# Minimum solubility and the slow-etch pH of indium hydroxide on InP

An indium hydroxide film dissolves in acid as a cation and in alkali as an anion. Two results are derived here: the pH at which the film is least soluble, and the pH at which InP etches most slowly when removal of this film sets the rate. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

**Equilibrium premises**

1. The temperature is fixed. The solid is pure In(OH)₃ with unit activity, and water also has unit activity.
2. Solutes are ideal. Every concentration is divided by $c^\circ = 1\ \mathrm{mol\,L^{-1}}$, so $h=[\mathrm{H^+}]/c^\circ$ is a pure number and $\mathrm{pH}=-\log_{10}h$.
3. A buffer sets $h$ independently of how much indium dissolves.
4. Dissolved indium is present as In³⁺ and In(OH)₄⁻. Section 4 adds a neutral species.

**Etching premises**, used from Section 5 onward

5. The solution at the film surface is saturated with both species. Across a stagnant layer of thickness $\delta$ their concentrations fall to zero.
6. Indium crosses this layer by diffusion alone, with constant coefficients $D_+$ for In³⁺ and $D_-$ for In(OH)₄⁻. The buffer keeps $h$ uniform in the layer.
7. Each formula unit of InP that is oxidized adds one In(OH)₃ to the film, and all indium leaves through the film. Oxidation keeps pace with removal, so the amount of film is steady. Phosphorus products neither bind indium nor change $h$.

## 2. From two equilibria to one solubility curve

The two dissolution reactions are

$$\mathrm{In(OH)_3(s)+3H^+\rightleftharpoons In^{3+}+3H_2O},$$

$$\mathrm{In(OH)_3(s)+H_2O\rightleftharpoons In(OH)_4^-+H^+}.$$

Call their equilibrium constants $A$ and $B$; both are positive.

**Predict:** which power of $h$ multiplies each constant?

The law of mass action, with unit activities for solid and water, gives

$$A=\frac{[\mathrm{In^{3+}}]/c^\circ}{h^3},\qquad B=\frac{[\mathrm{In(OH)_4^-}]}{c^\circ}\,h .$$

Solving for the two concentrations and adding them gives the total solubility in units of $c^\circ$:

$$S(h)=Ah^3+\frac{B}{h},\qquad h>0 .$$

The first term grows with acidity and the second falls.

## 3. Locating the minimum

**Predict:** is the solubility least where the two species are equally concentrated?

Differentiate:

$$S'(h)=3Ah^2-\frac{B}{h^2}.$$

Setting this to zero and multiplying by $h^2$ gives $3Ah^4=B$. The positive solution is

$$\boxed{h_m=\left(\frac{B}{3A}\right)^{1/4}}$$

To classify this point, differentiate again:

$$S''(h)=6Ah+\frac{2B}{h^3}>0\qquad\text{for every }h>0 .$$

So $S$ is strictly convex, and its single stationary point is the global minimum on $h>0$.

For the value at the minimum, divide $3Ah_m^4=B$ by $3h_m$:

$$Ah_m^3=\frac{B}{3h_m}.$$

Substitution into $S$ yields

$$\boxed{S_m=\frac{B}{3h_m}+\frac{B}{h_m}=\frac{4B}{3h_m}}$$

Inserting $h_m$ expresses the same value through the constants:

$$S_m=4\left(\frac{AB^3}{27}\right)^{1/4}.$$

Now check your prediction. At the minimum, In³⁺ supplies one quarter of the dissolved indium and In(OH)₄⁻ three quarters. The concentrations are therefore unequal there. What balances is the pair of slopes: the cubic term responds three times as strongly to a relative change in $h$, so it balances an anion concentration three times its own.

Equal concentrations require $Ah^3=B/h$, hence $h_x=(B/A)^{1/4}=3^{1/4}h_m$. In terms of pH,

$$\mathrm{pH}_m=\mathrm{pH}_x+\tfrac14\log_{10}3 .$$

The minimum lies 0.119 pH units on the alkaline side of the crossing. At the crossing the solubility is $2B/h_x$, which exceeds $S_m$ by the factor $3^{3/4}/2$, or 1.140.

## 4. The shape of the curve, and a neutral species

Let $u=\mathrm{pH}-\mathrm{pH}_m$, so that $h=h_m10^{-u}$. The two terms start from $S_m/4$ and $3S_m/4$ at $u=0$ and scale as $h^3$ and $h^{-1}$. Therefore

$$\frac{S}{S_m}=\frac{10^{-3u}+3\cdot10^{u}}{4}.$$

The constants $A$ and $B$ have dropped out of this ratio.

**Predict:** which raises the solubility more, a drift of one pH unit toward acid or one toward alkali?

Put $y=u\ln10$ with $u>0$, and subtract the alkaline value from the acid value:

$$\frac{S(-u)-S(u)}{S_m}=\frac{2\sinh3y-6\sinh y}{4}=2\sinh^3y>0,$$

where $S(\pm u)$ denotes the solubility at that pH offset. The last step uses $\sinh3y=3\sinh y+4\sinh^3y$. The acid drift raises the solubility more. For one pH unit, the factors are 250 toward acid and 7.50 toward alkali.

The total solubility is compared with the separate contributions of In³⁺ and In(OH)₄⁻ in the plot against $u$, with all three divided by $S_m$, so that no values of $A$ and $B$ are needed. The two contributions cross 0.119 pH units on the acid side of the minimum, and the total rises more steeply toward acid than toward alkali.

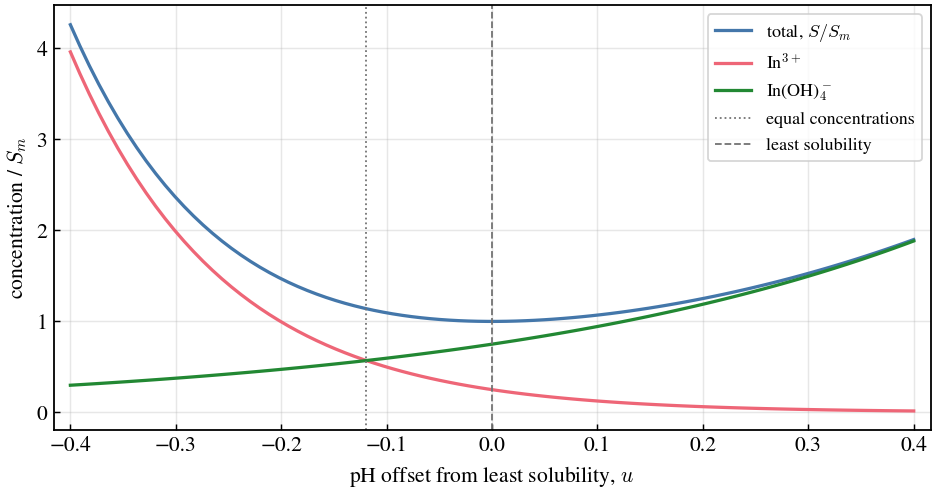

**Predict:** suppose dissolved neutral In(OH)₃ is added to the model. Does the minimum move?

Its equilibrium with the solid, $\mathrm{In(OH)_3(s)\rightleftharpoons In(OH)_3(aq)}$, involves no H⁺. It adds a constant $C$ to $S$ and nothing to $S'$. The minimum stays at $h_m$, while its value becomes $C+4B/(3h_m)$. The following sections return to the two-species model, $C=0$.

## 5. From solubility to etch rate

Let $x$ run from the film surface, $x=0$, to the edge of the stagnant layer, $x=\delta$. With $c_+$ and $c_-$ the concentrations of the two species, the total indium flux is

$$J=-D_+\frac{dc_+}{dx}-D_-\frac{dc_-}{dx}.$$

In³⁺ and In(OH)₄⁻ may convert into each other inside the layer, but conversion conserves indium. In the steady state $J$ is therefore independent of $x$.

**Predict:** can $J$ be found without knowing the separate concentration profiles?

Yes. Integrate both sides from $0$ to $\delta$ and use the zero concentrations at the far edge:

$$J\delta=D_+c_+(0)+D_-c_-(0).$$

Saturation at the surface supplies $c_+(0)=c^\circ Ah^3$ and $c_-(0)=c^\circ B/h$, so

$$J=\frac{c^\circ}{\delta}\left(D_+Ah^3+\frac{D_-B}{h}\right).$$

Next, relate $J$ to the recession speed $v$ of the InP surface. Let $n$ be the amount of In(OH)₃ per unit area and $V$ the molar volume of InP. Oxidation supplies $v/V$ per unit area and time, while dissolution removes $J$:

$$\frac{dn}{dt}=\frac{v}{V}-J=0\quad\Longrightarrow\quad v=VJ.$$

The etch rate is thus

$$v(h)=\frac{Vc^\circ}{\delta}\left(D_+Ah^3+\frac{D_-B}{h}\right).$$

## 6. The slow-etch pH

**Predict:** can you minimize $v$ without differentiating again?

The bracket has the form of $S(h)$, with $A$ replaced by $D_+A$ and $B$ by $D_-B$. The prefactor is positive and independent of $h$. The results of Section 3 carry over directly:

$$\boxed{h_e=\left(\frac{D_-B}{3D_+A}\right)^{1/4},\qquad v_e=\frac{Vc^\circ}{\delta}\,\frac{4D_-B}{3h_e}}$$

Since $h_e=h_m(D_-/D_+)^{1/4}$, taking $-\log_{10}$ gives

$$\mathrm{pH}_e=\mathrm{pH}_m+\frac14\log_{10}\frac{D_+}{D_-}.$$

If the diffusion coefficients are equal, the slow-etch pH coincides with the pH of least solubility. If the anion diffuses faster, then $D_+/D_-<1$ and the slow-etch pH lies on the acid side of the solubility minimum. The shift compensates for the greater contribution of each dissolved anion to the flux.

## 7. Numerical illustration: a model hydroxide film on InP

Take a model In(OH)₃ film on a model InP surface. All parameters in this table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| $A$ | 10⁵ |
| $B$ | 10⁻¹⁷ |
| $D_+$ | 5 × 10⁻⁶ cm²/s |
| $D_-$ | 10⁻⁵ cm²/s |
| $\delta$ | 0.005 cm |
| $V$ | 30 cm³/mol |

**Predict:** on which side of the solubility minimum will the slow-etch pH fall?

**Step 1: least solubility.** The formula for $h_m$ gives $h_m$ = 2.40 × 10⁻⁶, hence $\mathrm{pH}_m$ = 5.619. The total dissolved indium there is $c^\circ S_m$ = 5.55 × 10⁻¹² mol/L.

**Step 2: slowest etching.** The unequal diffusion coefficients shift the pH by -0.075, so $\mathrm{pH}_e$ = 5.544. This is on the acid side, as the faster anion requires.

**Step 3: etch rates.** Insert each pH into $v(h)$, including two buffers at pH 3 and pH 10 for comparison:

| Condition | pH | Etch rate (nm/s) |
|---|---|---|
| Acid buffer | 3 | 0.0300 |
| Slowest etching | 5.544 | 2.80 × 10⁻⁹ |
| Least solubility | 5.619 | 2.91 × 10⁻⁹ |
| Alkaline buffer | 10 | 6.00 × 10⁻⁵ |

The rate at $\mathrm{pH}_m$ is 1.041 times the rate at $\mathrm{pH}_e$. For this model film, the buffer that gives the slowest InP etching has pH 5.54.